**Does tetragonality protect martensite from lattice-invariant shear?**

I have a model Fe–Ni–C magnetic layer for a memory cell, free of stress. It transforms from fcc austenite to body-centred tetragonal (bct) martensite. These values are made up for the exercise and rounded as data are. They hold at the temperature where both phases have equal free energy:

- martensite: c/a = 1.14 ± 0.01
- austenite: C′ = (C₁₁ − C₁₂)/2 = 25 ± 2 GPa

The errors are independent standard errors. The bct lattice group is a subgroup of the fcc one, whereas the bcc group is not. Does that settle the matter, and how high are the barriers?

---

**Answer**

Not by itself. You also need the height of the bcc state.

**Symmetry**

Describe the metal lattice by its metric Cᵢⱼ = eᵢ·eⱼ, and let the free energy depend on C alone. An integer change of basis m, with det m = ±1, turns C into mᵀCm and leaves the energy unchanged. The m that leave C₀ fixed form its finite lattice group.

By the Ericksen–Pitteri theorem, C₀ has a neighbourhood that this group maps onto itself and every other m maps clear of itself. If such a neighbourhood of fcc holds your bct well, it holds three copies, one per cube axis. It cannot hold bcc, which is fixed by some m outside the fcc group.

Take e₁ = (a,0,0), e₂ = (0,a,0), e₃ = ½(a,a,c). Then c/a = 1 is bcc and c/a = √2 is fcc. With rows separated by semicolons:

P = (−1 0 0; −1 1 0; 2 0 1) fixes bcc
Q = (1 0 0; 0 1 0; −1 −1 −1) fixes fcc
(QP)² = (1 0 0; 0 1 0; 1 0 1)

The last is a lattice-invariant shear, e₁ → e₁ + e₃. Its n-th power gives e₁ → e₁ + n e₃, whose length grows without bound, so there are infinitely many wells.

Let B be the barrier between bct and fcc, and H the height of bcc above bct, with bcc assumed to be the highest point on the path bct–bcc. Chaining symmetry copies of the paths bct–bcc–bct and bct–fcc–bct produces this shear, so

shear barrier ≤ max(B, H).

If the product is bcc itself, H drops out and the bound is B. For bct, a shear barrier above B requires H > B.

**Model**

At constant volume let x = ln(c/a)/λ, with λ = ln √2. Then bcc is x = 0, fcc is x = 1 and martensite is x = t. Cubic symmetry makes the energy density f stationary at 0 and 1. I assume

f′(x) = A x(x − t)(x − b)(x − 1), A > 0, t < b < 1,

with maxima at bcc and at b.

1. The axial ratio gives t = ln(c/a)/λ.

2. Equal energies require ∫f′dx = 0 from t to 1. Hence b = ⟨x²⟩/⟨x⟩ with weight (x − t)(1 − x), whose mean is (1 + t)/2 and variance (1 − t)²/20:
b = (1 + t)/2 + (1 − t)²/[10(1 + t)].

3. Near fcc, put δ = ln(c/a) − λ. The strains −δ/3, −δ/3, 2δ/3 cost ⅔C′δ², so f″(1) = (4/3)C′λ² and
A = 4C′λ²/[3(1 − t)(1 − b)].

Integrating f′, with d = b − t:

H = A[bt³/6 − (1 + b)t⁴/12 + t⁵/20]
B = A[t(1 − t)d³/6 + (1 − 2t)d⁴/12 − d⁵/20]

**Errors**

To first order σₜ = σ(c/a)/(λ c/a). With b eliminated, each result q depends on C′ and t, so

σ_q² = (∂q/∂C′)² σ_C′² + (∂q/∂t)² σₜ².

C′ cancels in H/B, leaving σ(H/B) = |d(H/B)/dt| σₜ.

**Results**

- t = 0.378 ± 0.025
- b = 0.717 ± 0.010
- A = 22.8 ± 2.5 GPa
- B = 35.8 ± 3.7 MPa
- H = 89.2 ± 24.1 MPa
- H/B = 2.5 ± 0.8

In this model H = B at c/a = 1.113. Your ratio lies 2.7 standard errors above that.

Barrier height is plotted against c/a for both H and B, with C′ held at 25 GPa and the two phases kept at equal free energy. H rises steeply with c/a while B falls, so bcc is the lower barrier to the left of the crossing and the higher one to the right, where your ratio of 1.14 lies.

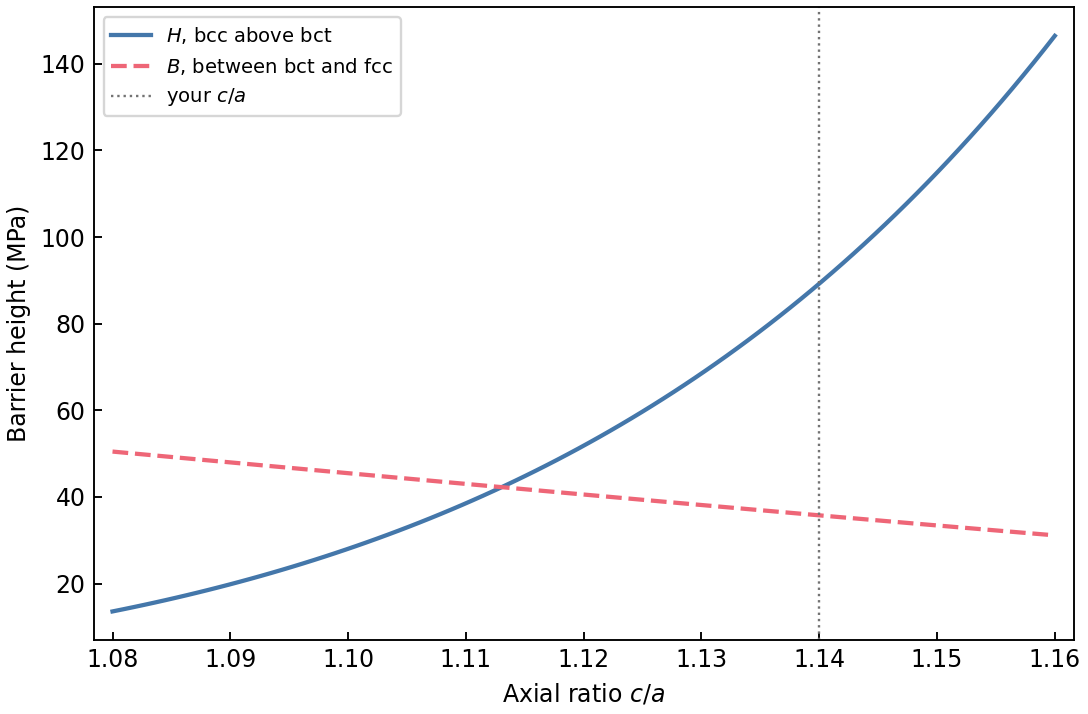

So the inferred H exceeds B, and the shear path through bcc costs more than the transformation. Since max(B, H) is an upper bound, your data permit protection from shear but do not prove it: the model does not cover paths off the tetragonal line.